# How does the work-function spread of a two-orientation metal gate scale, and where does the scaling change?

I describe the molybdenum gate of an n-channel silicon-on-insulator transistor by equal, independent grains of two orientations. Their work functions differ by $D$, and the higher one occurs with probability $p$. For gate area $A$ and grain area $a$ I expect

$$\sigma_{V_T}=\frac{D}{q}\sqrt{p(1-p)\frac{a}{A}} .$$

How much of this follows from dimensions alone? What happens when $A/a$, $p$ or $D$ becomes small or large, and what are the numbers for a square gate of side 40 nm?

---

## Answer

The formula holds when the gate contains a whole number $n=A/a$ of grains and the threshold follows the area-averaged work function. Two variants treated below bring in crossovers: randomly placed gates that may cut grains, at $A=a$, and many uncoupled parallel strips with a current-defined threshold, at $D=k_BT/(1-p)$.

### Dimensions and the basic result

Let $q>0$ be the elementary charge and $D=\Phi_H-\Phi_L>0$. The threshold is

$$V_T=V_0+\frac{\bar\Phi}{q},$$

where $\bar\Phi$ is the area average and $V_0$ is the same for all transistors. The spread can depend on $D$, $a$, $A$ and $p$, so dimensional analysis gives

$$\frac{q\sigma_{V_T}}{D}=F\!\left(p,\frac aA\right).$$

Statistics supplies $F$. If $K$ of the $n$ grains have the higher work function, then $\bar\Phi=\Phi_L+DK/n$. The number $K$ is binomial with variance $np(1-p)$, hence

$$\sigma_{V_T}=\frac Dq\frac{\sqrt{np(1-p)}}{n}=\frac Dq\sqrt{p(1-p)\frac aA}.$$

At fixed $p$, the spread is proportional to $D$ and to $\sqrt a$, and inversely proportional to $\sqrt A$. The common level of the two work functions drops out.

### Gate area: many grains or part of one

Now let the grains be square cells of side $g=\sqrt a$, and place a square gate of side $L=\sqrt A$ on them at random, with edges parallel to the cell edges. The gate border may cut grains. Write $r=L/g$.

If $w_i$ is the fraction of the gate covered by grain $i$, the variance is $(D/q)^2p(1-p)\langle\sum_i w_i^2\rangle$. The random offset adds no further term, because $\sum_i w_i=1$ keeps the mean fixed. The average $\langle\sum_i w_i^2\rangle$ is the probability that two random points of the gate lie in the same cell. In one direction, points a distance $t<g$ apart share a cell with probability $1-t/g$. Averaging over the gate gives

$$s(r)=\begin{cases}1-\dfrac r3, & r\le1,\\ \dfrac1r\left(1-\dfrac1{3r}\right), & r\ge1.\end{cases}$$

The two directions multiply, so the variance contains $s^2$ and

$$\sigma_{V_T}=\frac Dq\sqrt{p(1-p)}\;s(r).$$

- **Large gate, $r\gg1$:** the basic formula returns, with the leading correction factor $1-\tfrac13\sqrt{a/A}$. Cut grains spread the average over more grains and lower the variance.
- **Small gate, $r\ll1$:** the spread saturates at $(D/q)\sqrt{p(1-p)}$, with the correction factor $1-\tfrac13\sqrt{A/a}$.
- **Crossover:** the leading forms $1$ and $1/r$ meet at $A=a$, where $s=2/3$.

### Composition: rare grains or an even mixture

Return to whole grains. For small $p$,

$$\sigma_{V_T}=\frac Dq\sqrt{\frac pn}\left(1-\frac p2+O(p^2)\right),$$

and the same form holds near $p=1$ with $p$ replaced by $1-p$. Near an even mixture, set $p=\tfrac12+\delta$:

$$\sigma_{V_T}=\frac{D}{2q\sqrt n}\left(1-2\delta^2+O(\delta^4)\right).$$

This is the maximum over $p$. The leading forms $\sqrt p$ and $1/2$ meet at $p=1/4$.

The shape of the distribution has a separate crossover. Its skewness is

$$\gamma=\frac{1-2p}{\sqrt{np(1-p)}} .$$

At fixed $p$ strictly between 0 and 1, $\gamma$ vanishes as $n\to\infty$, and the central limit theorem gives a normal distribution. For small $p$, the leading form of $\gamma$ is $1/\sqrt{np}$, which equals 1 at $np=1$. When $np\ll1$, a fraction $(1-p)^n\approx1-np$ of the gates has no grain of the higher work function. The spread then comes from the few gates that do.

### Work-function difference: below or above $k_BT$

For an area average, the formula is linear in $D$ at every $D$. In the following strip model, the threshold is defined by a fixed subthreshold current, and adding the currents of independent strips brings in the group $u=D/(k_BT)$.

Take $n$ grains side by side across the width, each spanning the channel from source to drain. Let each grain control its own strip, with current proportional to $\exp[q(V_G-V_i)/(k_BT)]$ and no coupling between strips. Here $V_G$ is the gate voltage and $V_i$ the strip's threshold. Adding the currents gives, with $f=K/n$ and $V_L=V_0+\Phi_L/q$,

$$V_T=V_L-\frac{k_BT}{q}\ln\!\left(1-f+fe^{-u}\right).$$

For $n\to\infty$ at fixed $u$ and $p<1$, the deviations of $f$ from $p$ are of order $n^{-1/2}$. Linearising about $f=p$ yields

$$\sigma_I=\frac{k_BT}{q}\,\frac{1-e^{-u}}{1-p(1-e^{-u})}\sqrt{\frac{p(1-p)}n}.$$

- **Small $u$:** $\sigma_I/\sigma_{V_T}=1+(p-\tfrac12)u+O(u^2)$, so the area average is recovered.
- **Large $u$:** the spread saturates,

$$\sigma_I\to\frac{k_BT}{q}\sqrt{\frac{p}{(1-p)n}}\left(1-\frac{e^{-u}}{1-p}\right).$$

- **Crossover:** the two leading forms meet at $D=k_BT/(1-p)$.

The order of limits matters. At fixed $n$, any gate with at least one low strip has $V_T-V_L\le(k_BT/q)\ln n$. A gate with high strips alone has $V_T-V_L=D/q$ and occurs with probability $p^n$. As $D\to\infty$ the spread therefore grows again, as $(D/q)\sqrt{p^n(1-p^n)}$. This line meets the plateau at

$$D_2=k_BT\sqrt{\frac{p}{(1-p)\,n\,p^n(1-p^n)}} .$$

### Numbers for the model gate

I assume $D=$ 0.3 eV, $p=$ 0.4 and a grain side of 10 nm. These are model parameters, so the spreads below belong to the model. If the mean work function is also assumed to equal the compiled polycrystalline value for molybdenum, 4.39 eV (Tran 2019), the two levels are 4.57 eV and 4.27 eV.

The square gate holds 16 grains. The basic formula gives $\sigma_{V_T}=$ 36.7 mV, with skewness 0.102. Gate size changes the spread as follows:

| $L/g$ | Whole grains, $\sigma_{V_T}$ (mV) | Random placement, $\sigma_{V_T}$ (mV) |
|---|---|---|
| 1/2 | — | 122 |
| 1 | 147 | 98.0 |
| 2 | 73.5 | 61.2 |
| 4 | 36.7 | 33.7 |

The first entry is empty because $n$ would not be a whole number.

To reach a target of 10 mV with whole grains, invert the formula:

$$A=a\,p(1-p)\left(\frac{D}{q\sigma_{V_T}}\right)^2 .$$

This requires 216 grains, or an area of 21600 nm².

For the current-defined threshold, keep the area but make the channel one grain long and 16 grains wide. At 300 K, $k_BT=$ 25.9 meV and $u=$ 11.6. The first crossover lies at $D=$ 43.1 meV and the second at $D_2=$ 8.05 eV, so the assumed $D$ falls between them. The linearised result is $\sigma_I=$ 5.28 mV, and the full binomial sum for this number of strips gives 5.67 mV. Both are below the area-averaged 36.7 mV: the strips with the lower threshold carry most of the current, and the threshold then varies with the logarithm of their share.

The plot below shows the threshold spread against $D$ for the area average and for the strip model, with $p=$ 0.4, 16 grains and a temperature of 300 K held fixed. Well below the first crossover, marked by the vertical line, the curves come together. Above it the area-averaged spread keeps growing in proportion to $D$, while both strip results level off, the full sum slightly above the linearised one.

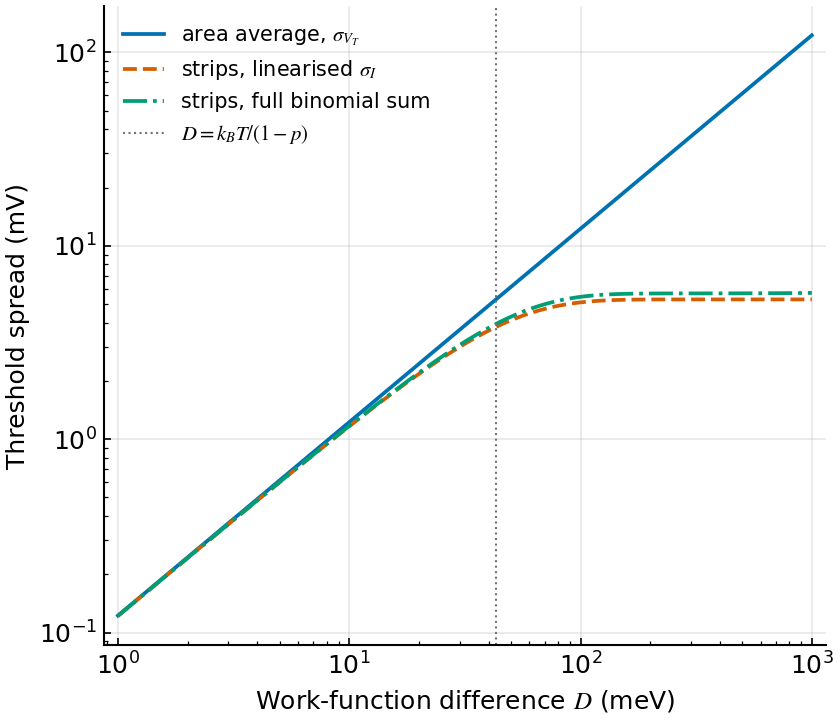

